\subsection*{The claim and its terms}

\textbf{Student:} A hydrophobic wafer comes out of the development of a zinc-containing metal-oxide resist with some zinc on it. I rinse with a volume $V$ of metal-free liquid, drain, and a volume $v$ stays behind. So each rinse leaves the fraction $v/(V+v)$ of the zinc.

\textbf{Lecturer:} That counts dissolved zinc and forgets the adsorbed part. Let $c$ be the concentration in the liquid, and let the surface of area $A$ hold the amount $KAc$ in equilibrium with it. The coefficient $K$ is a length, so $KA$ is a volume: the volume of liquid that would hold as much zinc as the surface does. ``Weakly adsorbed'' shall mean that the binding is reversible and that $K$ does not depend on coverage. With
\begin{equation}
w = v + KA ,
\label{eq:w}
\end{equation}
the fraction left after $n$ equilibrated rinses is
\begin{equation}
f_n=\left(\frac{w}{V+w}\right)^{n}.
\label{eq:fn}
\end{equation}
If a fixed total $V_t$ is split into $n$ equal portions, $V=V_t/n$, then
\begin{equation}
\lim_{n\to\infty} f_n = \exp\!\left(-\frac{V_t}{w}\right).
\label{eq:lim}
\end{equation}
``Left'' means all zinc still on the wafer, adsorbed or dissolved in the retained liquid.

\subsection*{First derivation: mass balance}

\textbf{Student:} Then derive it. I don't accept $KA$ in the numerator yet.

\textbf{Lecturer:} Let $M_{j}$ be the amount left after rinse $j$. Add the fresh volume $V$ and wait for equilibrium at concentration $c_{j+1}$. Nothing has left the wafer so far, so
\begin{equation}
M_j=(V+v)\,c_{j+1}+KA\,c_{j+1}.
\label{eq:balance}
\end{equation}
Now drain the volume $V$. It carries away $Vc_{j+1}$, and what stays is
\begin{equation}
M_{j+1}=(v+KA)\,c_{j+1}=\frac{w}{V+w}\,M_j .
\label{eq:step}
\end{equation}
Applying this $n$ times to $M_0$ gives Eq.~(\ref{eq:fn}).

\textbf{Student:} While you drain, the surface could release more zinc. You froze it by hand.

\textbf{Lecturer:} No freezing is needed. Draining removes liquid of concentration $c_{j+1}$ and leaves liquid of the same concentration. The adsorbed amount $KAc_{j+1}$ therefore stays in equilibrium with whatever liquid still touches it. Where the liquid beads up and exposes dry surface, the adsorbed zinc stays put, because the drain takes liquid only.

\textbf{Student:} And if the zinc was not in equilibrium before the first rinse?

\textbf{Lecturer:} Equation~(\ref{eq:balance}) contains the total $M_0$ and not its division between surface and liquid. The initial division drops out.

\textbf{Student:} Now the limit. As $n$ grows, each factor tends to one, so the product should tend to one as well.

\textbf{Lecturer:} The number of factors grows too. Put $s=V_t/w$ and write
\begin{equation}
-\ln f_n=n\ln\!\left(1+\frac{s}{n}\right).
\label{eq:log}
\end{equation}
For $x>0$ we have
\begin{equation}
\frac{x}{1+x}<\ln(1+x)<x .
\label{eq:ineq}
\end{equation}
All three expressions vanish at $x=0$, and their derivatives are $1/(1+x)^2<1/(1+x)<1$. Setting $x=s/n$ and multiplying by $n$ gives
\begin{equation}
\frac{s}{1+s/n}<-\ln f_n<s .
\label{eq:squeeze}
\end{equation}
Both bounds tend to $s$, which proves Eq.~(\ref{eq:lim}).

\textbf{Student:} Does each further division help, or does the fraction wander on its way to the limit?

\textbf{Lecturer:} Treat $n$ as continuous and differentiate Eq.~(\ref{eq:log}):
\begin{equation}
\frac{d}{dn}\left[n\ln\!\left(1+\frac{s}{n}\right)\right]
=\ln(1+x)-\frac{x}{1+x}>0,\qquad x=\frac{s}{n},
\label{eq:mono}
\end{equation}
by the left half of Eq.~(\ref{eq:ineq}). So $f_n$ falls with every increase of $n$ and stays above the exponential.

\subsection*{Second derivation: the fate of one ion}

\textbf{Student:} You put the linear law in at the start. Can you get the result without it?

\textbf{Lecturer:} Yes, by following a single zinc ion. Let $u(z)$ be its free energy at height $z$ above the surface, averaged over the positions of the liquid's molecules. Take $u=0$ in the liquid, and let $u$ differ from zero in an assumed layer $0<z<\delta$, whose volume is not counted in $v$ or $V$. If the ions do not influence one another, the equilibrium probability of finding this ion in a region is proportional to the integral of $e^{-u/k_BT}$ over that region. The weights are
\begin{equation}
\text{drained liquid: } V,\qquad
\text{retained liquid: } v,\qquad
\text{layer: } A\int_0^{\delta}e^{-u(z)/k_BT}\,dz .
\label{eq:weights}
\end{equation}
Call the last integral $K$. The probability that the ion escapes the drain is then
\begin{equation}
p=\frac{v+KA}{V+v+KA}.
\label{eq:p}
\end{equation}

\textbf{Student:} You have named an integral $K$. Why is it the same $K$ as before?

\textbf{Lecturer:} At liquid concentration $c$ the density in the layer is $c\,e^{-u/k_BT}$. Its integral over the layer is $Kc$ per unit area, which is the definition used in the mass balance. The linear law is now a consequence of independent ions.

\textbf{Student:} An ion that survived one rinse is more likely to be a bound one. It should survive the next rinse more easily, so you may not multiply probabilities.

\textbf{Lecturer:} It would, if it kept its place. But the next rinse equilibrates before it is drained, and the equilibrium probabilities do not depend on where the ion started. Each survivor faces the same $p$ again, so it survives $n$ rinses with probability $p^n$. For many ions, $p^n$ is the expected fraction left, which is Eq.~(\ref{eq:fn}).

\textbf{Student:} And the limit, without the logarithm?

\textbf{Lecturer:} Let $S(U)$ be the survival probability after a volume $U$ has been used in portions of size $h$. From $S(U+h)=S(U)\,w/(w+h)$ follows
\begin{equation}
\frac{S(U+h)-S(U)}{h}=-\frac{S(U+h)}{w}.
\label{eq:euler}
\end{equation}
This is the backward Euler scheme for
\begin{equation}
\frac{dS}{dU}=-\frac{S}{w},\qquad S(0)=1 .
\label{eq:ode}
\end{equation}
For this linear equation the scheme converges to the solution as $h\to0$. The solution is $S(U)=e^{-U/w}$, and $U=V_t$ gives Eq.~(\ref{eq:lim}).

\subsection*{Numbers for a model wafer}

\textbf{Student:} Show me that $KA$ matters.

\textbf{Lecturer:} Take a wafer of diameter 300 mm at 298 K, wetted on one face, with $v=$ 1 cm$^3$ retained and $V_t=$ 12 cm$^3$ of rinse in total. For the binding, assume a square well of width $\delta=$ 0.5 nm and depth $\varepsilon=$ 0.25 eV. Then
\begin{equation}
K=\delta\,e^{\varepsilon/k_BT},
\label{eq:well}
\end{equation}
which gives $K=$ 8.45 $\mu$m, $KA=$ 0.597 cm$^3$ and $w=$ 1.60 cm$^3$. Because the well is assumed, these results belong to the model.

\begin{center}
\begin{tabular}{lc}
Equal portions $n$ & Fraction left \\ \hline
1 & 0.117 \\
3 & 0.0232 \\
10 & 0.00369 \\
$n\to\infty$ & 5.47 × 10⁻⁴
\end{tabular}
\end{center}

Your first formula, with $KA$ left out, predicts 0.00800 for three portions. The model leaves 2.91 times as much.

The fraction left falls towards its limit as the rinse is divided further, and both the curve and its limit lie higher when $KA$ is counted than when it is left out. The curves show $f_n$ from Eq.~(\ref{eq:fn}) with $n$ treated as continuous, for fixed $V_t=$ 12 cm$^3$ and $v=$ 1 cm$^3$, once with $KA=$ 0.597 cm$^3$ and once with $KA=0$. The horizontal lines mark the limits from Eq.~(\ref{eq:lim}).

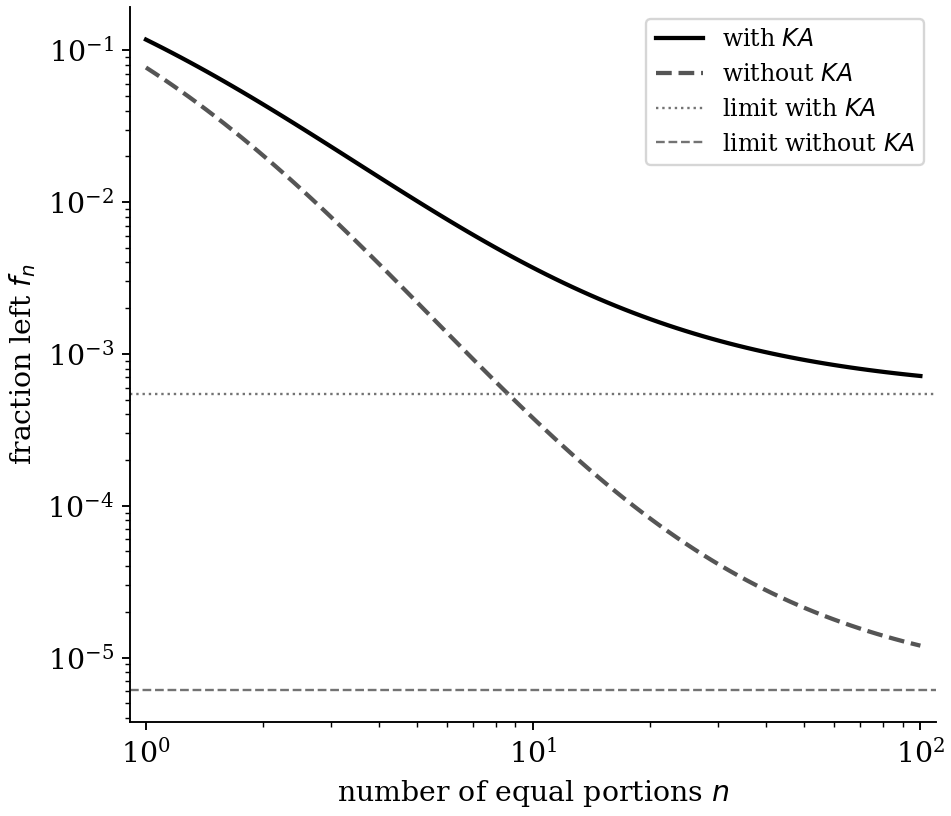

\textbf{Student:} Then I should use a thousand tiny portions.

\textbf{Lecturer:} Count the time. If each portion needs a time $\tau$ to equilibrate, $n$ portions need $n\tau$, which grows without bound as $n\to\infty$. The limit is a lower bound on the residue for a given $V_t$ in equal, equilibrated portions.

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} Five of them:
\begin{itemize}
\item The fresh liquid contains no zinc, and no other source supplies any.
\item Each rinse reaches equilibrium over the whole area $A$ before it is drained.
\item The drain removes liquid only and leaves the same volume $v$ each time.
\item $K$ and $A$ are the same in every rinse.
\item Zinc leaves the wafer through the drain alone.
\end{itemize}

\textbf{Student:} And what does each one need for itself?

\textbf{Lecturer:} The mass balance assumes a uniform concentration in the liquid and the linear law $KAc$ for the surface. It needs no microscopic cause for that law, and it treats the amount of zinc as continuous.

The single-ion route assumes classical Boltzmann statistics at temperature $T$, ions that do not influence one another, and a free energy $u(z)$ that stays the same from rinse to rinse. In return it derives the linear law and expresses $K$ through $u(z)$. It also gives the scatter: with $N_0$ independent ions at the start, the number left is binomially distributed, with mean $N_0f_n$ and variance $N_0f_n(1-f_n)$.